QUESTION

How long should a sapphire polisher run between two ex-situ pad conditionings?

I polish sapphire wafers on a pad whose removal rate falls as R(t) = R0 exp(−t/τ) after each conditioning, with τ = 300 min. Conditioning is ex situ: production stops for tc = 10 min, and the pad then starts again at R0. Short runs waste time on stops, and long runs waste time on a worn pad. Which polishing time T between conditionings gives the greatest mean removal rate? How does it scale when tc or τ is very small or very large, and where does one behaviour pass into the other?

ANSWER

The best T is the positive solution of

exp(T/τ) = 1 + (T + tc)/τ.

Its two limits, each with its leading correction, are

tc ≪ τ:  T ≈ √(2 τ tc) − tc/3
tc ≫ τ:  T ≈ τ ln(1 + tc/τ) · [1 + τ/(τ + tc)]

For your values T = 74.3 min, and the mean removal rate, stops included, is 78.1 % of R0. The derivation follows.

1. Premises and dimensional analysis

The cycle consists of polishing for a time T and standing still for a time tc. Every conditioning restores the pad fully, and R0, τ and tc are the same in every cycle. The mean removal rate M is the thickness removed in one cycle divided by T + tc.

The inputs are R0 (length/time), τ (time) and tc (time). The best polishing time, T*, is a time. R0 is the one input that contains a length, so it cannot enter T*. What remains is a single dimensionless ratio,

a = tc/τ,

and therefore

T* = τ f(a),  M* = R0 g(a),

where M* is the greatest mean rate.

Two consequences follow before f and g are known. First, a faster slurry that multiplies R0 and leaves τ and tc alone multiplies M* by the same factor and leaves T* where it was. Second, halving tc and doubling τ both turn a into a/2, so they raise M* equally. They do not give the same schedule: the first gives T* = τ f(a/2), the second gives 2τ f(a/2), twice as long.

2. The condition for the optimum

Write x = T/τ. The removal per cycle is the integral of R0 exp(−t/τ) from 0 to T, which is R0 τ (1 − exp(−x)). Hence

m(x) = M/R0 = (1 − exp(−x))/(x + a).

Differentiation gives

dm/dx = exp(−x) [a − F(x)]/(x + a)²,  F(x) = exp(x) − 1 − x.

F starts at zero, has the positive slope exp(x) − 1 for x > 0, and grows without bound. So F(x) = a has exactly one positive root x*, for any a > 0. The slope of m is positive below x* and negative above it, which makes the root the maximum. Written in T, F(x) = a is the condition at the top.

At the root x* + a = exp(x*) − 1. Putting this into m gives

M* = R0 exp(−T*/τ).

The right side is the momentary removal rate at the end of the run. The rule is thus to stop when the momentary rate has fallen to the mean rate of the whole cycle, stop included.

Two bounds come from the same equation. Since exp(x) = 1 + a + x is larger than 1 + a, x* > ln(1 + a). Since F(x) is larger than x²/2, x* < √(2a). These bounds are the leading terms of the two limits below.

3. Short and long runs at fixed tc and τ

For a run much shorter than both tc and τ, expansion of m in x gives

M/R0 = (T/tc) [1 − T/tc − T/(2τ) + …].

The machine mostly stands still, and the mean rate grows in proportion to T. For a run much longer than both times, exp(−x) drops out and

M/R0 = (τ/T) [1 − tc/T + …].

The pad has given all it can, R0 τ, and further time dilutes it.

Between the two lies a plateau if tc and τ are well separated. For tc ≪ T ≪ τ its height is M ≈ R0. For τ ≪ T ≪ tc its height is M ≈ R0 τ/tc. The corners sit at T = tc and T = τ in both cases, as equating each outer law with the plateau height shows. The optimum lies on the plateau, and its place is set by the small losses there. These losses differ in form between the two cases, and so do the scaling laws.

4. Conditioning much shorter than the decay time: a ≪ 1

On the plateau tc ≪ T ≪ τ the first losses are

1 − M/R0 ≈ T/(2τ) + tc/T.

The first term is the mean loss of rate by wear, the second the share of time lost to stops. Their sum is least where they are equal, at T = √(2 τ tc). Each then costs half of s, where

s = √(2a) = √(2 tc/τ).

For the correction, expand F(x) = a:

x²/2 + x³/6 + x⁴/24 + … = s²/2.

Multiply by 2 and take the square root:

s = x √(1 + x/3 + x²/12 + …) = x + x²/6 + x³/36 + …

Inverting this series term by term gives

x* = s − s²/6 + s³/36 + …

or, in times,

T* = √(2 τ tc) − tc/3 + (tc/18) √(2 tc/τ) + …

The leading correction to the square-root law is minus one third of the conditioning time, whatever τ is. The mean rate follows from M* = R0 exp(−x*):

M*/R0 = 1 − s + (2/3) s² + …

The loss therefore vanishes as the square root of tc. Cutting tc by a factor of 4 halves the leading loss.

5. Conditioning much longer than the decay time: a ≫ 1

On the plateau τ ≪ T ≪ tc

M/R0 ≈ (τ/tc) [1 − exp(−T/τ) − T/tc].

The unused capacity of the pad, exp(−T/τ), now competes with the lengthening of the cycle, T/tc. The slope of the bracket vanishes at exp(−T/τ) = τ/tc, so T ≈ τ ln(tc/τ). An exponential remainder set against a linear cost gives a logarithm, where two algebraic losses gave a square root.

For the correction, write the condition as x = ln(1 + a + x) and set L = ln(1 + a). Then

x = L + ln(1 + x/(1 + a)).

The second logarithm is small for large a. To first order it is L/(1 + a), so

x* ≈ L [1 + 1/(1 + a)],
M*/R0 = 1/(1 + a + x*) ≈ 1/(1 + a + L).

In the limit each cycle removes nearly the full capacity R0 τ, and the stop sets the pace: M* → R0 τ/tc.

6. One parameter at a time

R0, small or large: T* is unchanged and M* is proportional to R0. There is no correction and no crossover.

tc → 0 at fixed τ: T* → √(2 τ tc), which goes to zero, while M* → R0.

tc → ∞ at fixed τ: T* grows as τ ln(tc/τ), and M* falls as R0 τ/tc.

τ → ∞ at fixed tc: T* grows as √(2 τ tc), so the run gets longer in hours but shorter as a fraction of τ. The correction in time tends to the constant −tc/3.

τ → 0 at fixed tc: T* → τ ln(tc/τ), which goes to zero, though it spans ever more decay times. M* falls as R0 τ/tc.

The local exponents join these limits. From F(x*) = a one has dx*/da = 1/(exp(x*) − 1), and hence

p = d ln T*/d ln tc = 1/x* − 1/(exp(x*) − 1),
d ln T*/d ln τ = 1 − p.

For small x*, p = 1/2 − x*/12 + …; for large x*, p → 1/x*. The slope of p with respect to x* is 1/(4 sinh²(x*/2)) − 1/x*², which is negative because 2 sinh(x*/2) > x*. So p falls steadily from 1/2 to 0 as a grows.

7. Where the crossovers lie

The leading laws √(2a) and ln(1 + a) do not cross, since x* lies between them for every a > 0. The crossover has to be located by other marks.

(i) The run equals one decay time, T* = τ, at a = e − 2 = 0.718.

(ii) The run equals the stop, T* = tc, where exp(a) = 1 + 2a, which gives a = 1.26. For smaller a the machine polishes longer than it stands.

(iii) The corrected formulas, √(2a) − a/3 and L [1 + 1/(1 + a)], meet at a = 1.21. Both give T/τ = 1.15 there, while the root is 1.24.

(iv) The exponent p has dropped from 1/2 to 1/4 at a = 31.8.

Marks (i) to (iii) put the change of regime at tc of the order of τ. Mark (iv) shows that the exponent moves much more slowly than the position of these marks suggests.

The plot below shows the root T*/τ against a = tc/τ on logarithmic axes, together with the two leading laws. The root follows √(2a) at small a and bends over gradually to ln(1 + a) at large a. Vertical lines show marks (i) and (iv) and your polisher, which at a = 0.0333 lies on the square-root side.

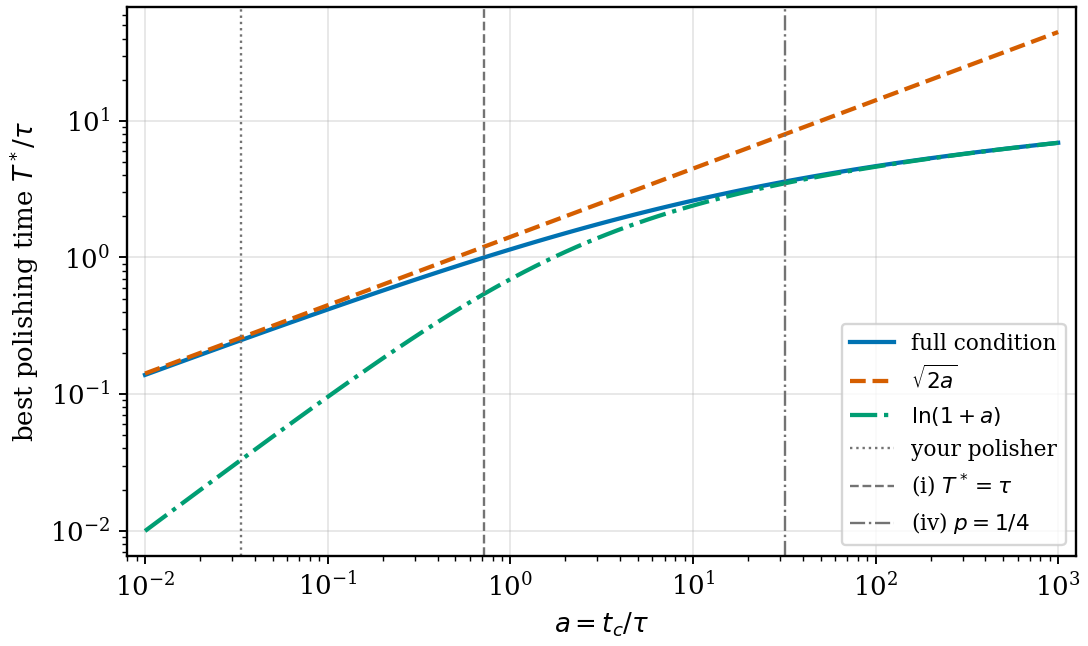

The table lists a; the root T*/τ; the small-a formula √(2a) − a/3; the large-a formula L [1 + 1/(1 + a)]; and M*/R0.

a | root | small-a | large-a | M*/R0
0.01 | 0.138 | 0.138 | 0.0198 | 0.871
0.1 | 0.416 | 0.414 | 0.182 | 0.660
1 | 1.15 | 1.08 | 1.04 | 0.318
10 | 2.61 | 1.14 | 2.62 | 0.0735
100 | 4.66 | −19.2 | 4.66 | 0.00946

In the first three rows the small-a formula is the closer one, in the last two the large-a formula. The small-a formula turns negative beyond a = 18, where a/3 overtakes √(2a).

8. How much a wrong T costs

At the optimum the second derivative of m, divided by m, is −1/(x* + a). A run that misses T* by a small ΔT therefore gives

M/M* ≈ 1 − ΔT²/[2 τ (T* + tc)].

Apply this to the plain square-root rule. For a ≪ 1 it overshoots x* by s²/6, and x* + a ≈ s, so its relative cost in mean rate is

(s²/6)²/(2s) = s³/72.

The error in T is of relative order s, but the error in M is of order s³.

A misjudged decay time is handled in the same way. If the schedule is made with qτ in place of τ, then for a ≪ 1 the run is √q times the best one. The plateau losses of section 4 then exceed their minimum by

(s/2) (√q + 1/√q − 2).

This is unchanged when q is replaced by 1/q, so at this order an overestimate and an underestimate of τ by the same factor cost the same.

9. Your polisher

With τ = 300 min and tc = 10 min, a = 0.0333 and s = 0.258. This a is below all four marks of section 7, so the small-a series applies. Its successive sums are

√(2 τ tc) = 77.46 min
after −tc/3: 74.13 min
after the third term: 74.27 min
root of the full condition: 74.26 min

The mean rate of 78.1 % of R0 is a product of two factors. The machine polishes for 88.1 % of the time, and while it polishes the pad delivers on average 88.6 % of R0. At the end of the run the momentary rate is 78.1 % of R0, equal to the mean rate, as section 2 requires.

The exponents at this point are p = 0.479 for tc and 0.521 for τ. A rise of tc by one per cent thus lengthens the best run by about 0.48 per cent.

The maximum is flat. The plain square-root rule costs 0.019 % of the best mean rate. Any run between 55 and 100 min stays within 1 % of it, and the window reaches further on the long side than on the short side. A schedule made with twice the true τ costs 1.4 %, and one made with half the true τ costs 1.4 %.

Runs at the corners of the plateau fare worse. With T = tc the mean rate is 49.2 % of R0, and with T = τ it is 61.2 %.

Halving the stop to 5 min, with R0 and τ kept, would raise the best mean rate to 83.8 % of R0, with a run of 53.2 min. Doubling τ at the present stop would reach the same mean rate with a run of 106.3 min.

To leave the square-root regime at this τ, the stop would have to grow to (e − 2)τ = 215 min before the best run equalled one decay time. At the present stop, τ would have to shrink to 13.9 min for the same to happen.